# Dopant memory tail after source shut-off

Tellurium that has collected on a growing GaAs surface continues to enter the crystal after the Te source is closed. This page derives the resulting doping profile, the effect of a growth pause, and the thickness needed to reach a chosen residual doping.

## Premises and symbols

$N$ is the chemical Te concentration in the solid (atoms per volume). $n$ is the number of Te atoms per area in the surface reservoir. Time $t$ and grown thickness $z$ are both counted from the shut-off, and $z$ points in the growth direction. The model rests on six premises.

1. **Planar growth.** The surface advances at the rate $R(t)\ge 0$, so $dz/dt=R$. A pause means $R=0$.
2. **Incorporation.** While a thickness $dz$ grows, the fraction $dz/L_s$ of the reservoir is buried. The incorporation length $L_s$ is constant.
3. **Desorption.** Te leaves the reservoir to the gas at the rate $k_\text{des}n$ per area. The constant $k_\text{des}$ is the same during growth and during a pause.
4. **No return.** Desorbed Te does not come back to the surface.
5. **Frozen solid.** Buried Te stays where it was buried.
6. **Ideal shut-off.** From $t=0$ on, no new Te reaches the surface.

## Step 1: from reservoir to doping

In a time $dt$ with $R>0$, the crystal gains the volume $R\,dt$ per area. By premise 2, this volume receives $nR\,dt/L_s$ Te atoms per area. Dividing atoms by volume gives

$$N=\frac{n}{L_s}.$$

The doping at each depth therefore records the reservoir at the moment when that depth was the surface.

## Step 2: balance of the reservoir

Burial removes $nR/L_s$ atoms per area and time, and desorption removes $k_\text{des}n$. By premises 4 to 6 there is no gain term, so

$$\frac{dn}{dt}=-\left(\frac{R(t)}{L_s}+k_\text{des}\right)n .$$

Divide by $n$ and integrate from $0$ to $t$. Since $\int_0^t R\,dt'=z(t)$,

$$\ln\frac{n(t)}{n(0)}=-\frac{z(t)}{L_s}-k_\text{des}t .$$

Burial counts grown thickness, and desorption counts elapsed time. Let $t(z)$ be the time at which the growing surface passes depth $z$. With $N=n/L_s$ and $N(0)=n(0)/L_s$,

$$N(z)=N(0)\exp\left[-\frac{z}{L_s}-k_\text{des}\,t(z)\right].$$

This holds for any growth schedule $R(t)$ that satisfies the premises. The next two steps are special cases of it.

## Step 3: the tail at constant growth rate

For constant $R>0$ the surface passes depth $z$ at $t(z)=z/R$. Substitution gives

$$\boxed{N(z)=N(0)\,e^{-z/L},\qquad \frac1L=\frac1{L_s}+\frac{k_\text{des}}{R}}$$

or, solved for the decay length,

$$L=\frac{L_sR}{R+k_\text{des}L_s}.$$

The dependence on growth rate follows by differentiation:

$$\frac{dL}{dR}=\frac{k_\text{des}L^2}{R^2}>0 .$$

For $R\to\infty$ the length tends to $L_s$. For $R\to0$ the ratio $L/R$ tends to $1/k_\text{des}$. In time, the tail decays at the rate $R/L=R/L_s+k_\text{des}$, which rises with $R$. At fixed $L_s$ and $k_\text{des}$, slower growth thus makes the tail shorter in depth and longer in time.

## Step 4: a growth pause

Let growth stop at depth $z_p$ for a duration $t_p$, with the Te source closed, and then resume at the same rate $R$. The passage time becomes

$$t(z)=\begin{cases} z/R, & z<z_p\\ z/R+t_p, & z>z_p.\end{cases}$$

The general profile of step 2 then gives

$$N(z)=\begin{cases} N(0)\,e^{-z/L}, & z<z_p\\ N(0)\,e^{-z/L}\,e^{-k_\text{des}t_p}, & z>z_p.\end{cases}$$

The pause **multiplies** the subsequent tail by $e^{-k_\text{des}t_p}$; the fraction removed is $1-e^{-k_\text{des}t_p}$. The profile has a downward step at $z_p$, and its decay length is $L$ on both sides.

If the Te source is opened again later, the balance gains a supply term but stays linear in $n$. The reservoir is then the sum of an old part, which follows the formulas above, and a new part fed by the new supply. The pause factor applies to the old part.

## Step 5: how much Te ends up in the tail

Without a pause, the Te dose buried after shut-off is

$$\int_0^\infty N\,dz=N(0)L=n(0)\frac{L}{L_s}.$$

The fraction $L/L_s$ of the initial reservoir is buried. The rest, $1-L/L_s=k_\text{des}L/R$, desorbs.

With a pause at $z_p$, the integral splits into two parts:

$$D=N(0)L\left[1-e^{-z_p/L}\right]+N(0)L\,e^{-z_p/L}e^{-k_\text{des}t_p}$$

$$D=N(0)L\left[1-\left(1-e^{-k_\text{des}t_p}\right)e^{-z_p/L}\right].$$

The subtracted term is largest at $z_p=0$. For a given pause duration, the buried dose is therefore smallest when the pause starts at the shut-off. At depths beyond the pause, $N(z)$ does not depend on $z_p$.

## Step 6: thickness to a target doping

Place the pause at $z_p=0$ and ask for the depth $z_t$ at which the tail has fallen to $N_t<N(0)$. Setting $N(z_t)=N_t$ and taking the logarithm gives

$$z_t=L\left[\ln\frac{N(0)}{N_t}-k_\text{des}t_p\right],\qquad k_\text{des}t_p<\ln\frac{N(0)}{N_t}.$$

The condition ensures $z_t>0$. Compared with growth without a pause, the thickness saved is

$$\Delta z=Lk_\text{des}t_p .$$

The total time from shut-off to the target is $t_p+z_t/R$. The pause changes it by

$$\Delta t=t_p-\frac{Lk_\text{des}t_p}{R}=t_p\frac{L}{L_s},$$

where the last equality uses $k_\text{des}L/R=1-L/L_s$. The pause buys a thinner tail at the cost of a longer run.

## What sets the starting value

Before shut-off, let the source feed the reservoir at a constant rate $J$ per area, at constant $R$. Let $\zeta$ be the thickness grown since the source was opened on a Te-free surface. Adding $J$ to the balance, dividing by $RL_s$ and using $d\zeta=R\,dt$ gives

$$\frac{dN}{d\zeta}=\frac{J}{RL_s}-\frac{N}{L}.$$

The solution with $N=0$ at $\zeta=0$ is

$$N=N_\text{ss}\left(1-e^{-\zeta/L}\right),\qquad N_\text{ss}=\frac{JL}{RL_s}=\frac{J}{R+k_\text{des}L_s}.$$

The turn-on edge has the same length $L$ as the tail. The value of $N$ at the end of the doped layer is the $N(0)$ of the tail, because the reservoir is continuous at shut-off.

## Reading the parameters from one profile

A profile with a pause contains both model parameters. Let $N_-$ and $N_+$ be the concentrations just below and just above the step. Step 4 gives

$$k_\text{des}=\frac1{t_p}\ln\frac{N_-}{N_+}.$$

The slope of $\ln N$ against $z$ away from the step is $-1/L$. With $R$ known, step 3 then gives

$$L_s=\left(\frac1L-\frac{k_\text{des}}R\right)^{-1}.$$

## Numerical illustration: Te tail in GaAs

Take a GaAs layer grown at 600 °C ($T$ = 873.15 K) with $R$ = 0.5 nm/s. The Te concentration at shut-off is $N(0)$ = 5 × 10¹⁸ cm⁻³, and the target is $N_t$ = 10¹⁷ cm⁻³.

The kinetic parameters are assumed, so the results are those of the model. The incorporation length is assumed to be $L_s$ = 20 nm. Desorption is assumed to follow

$$k_\text{des}=\nu\,e^{-E_d/k_BT}$$

with an assumed prefactor $\nu$ = 10¹³ s⁻¹ and an assumed energy $E_d$ = 2.6 eV.

**Desorption rate.** The exponent is $E_d/k_BT$ = 34.56, which gives $k_\text{des}$ = 0.00984 s⁻¹.

**Decay length.** The two contributions to $1/L$ are $1/L_s$ = 0.0500 nm⁻¹ and $k_\text{des}/R$ = 0.0197 nm⁻¹. Their sum gives $L$ = 14.4 nm.

**Reservoir.** At shut-off the surface holds $n(0)=N(0)L_s$ = 1.00 × 10¹³ cm⁻² of Te. Without a pause, the fraction $L/L_s$ = 0.718 of it is buried.

**Pause.** A pause of $t_p$ = 120 s directly at shut-off multiplies the tail by $e^{-k_\text{des}t_p}$ = 0.307.

| Quantity | No pause | Pause at shut-off |
|---|---|---|
| $N$ at the start of the tail (cm⁻³) | 5 × 10¹⁸ | 1.54 × 10¹⁸ |
| Thickness to reach $N_t$ (nm) | 56.1 | 39.2 |
| Time from shut-off to $N_t$ (s) | 112 | 198 |
| Te dose in the whole tail (cm⁻²) | 7.18 × 10¹² | 2.20 × 10¹² |

In this model the pause saves 16.9 nm of grown thickness and adds 86.1 s to the run.

How much less thickness must be grown to reach the target doping if growth pauses at shut-off? The plot shows $N(z)$ without a pause and with a pause of 120 s at shut-off, both at 600 °C and $R$ = 0.5 nm/s, with the values of $N(0)$, $L_s$, $\nu$ and $E_d$ given above. On the logarithmic axis the two tails are parallel lines, and the pause moves the crossing with $N_t$ from 56.1 nm to 39.2 nm.

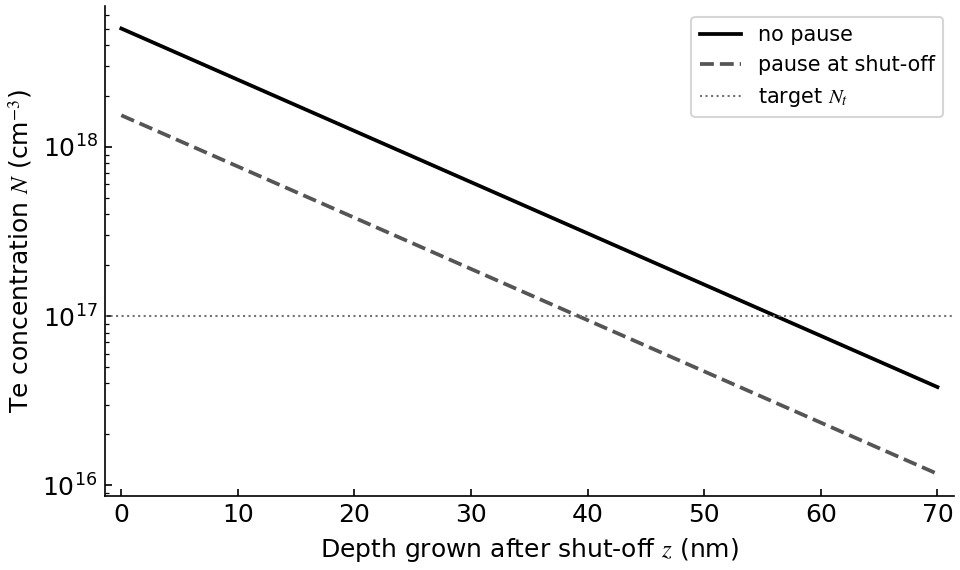

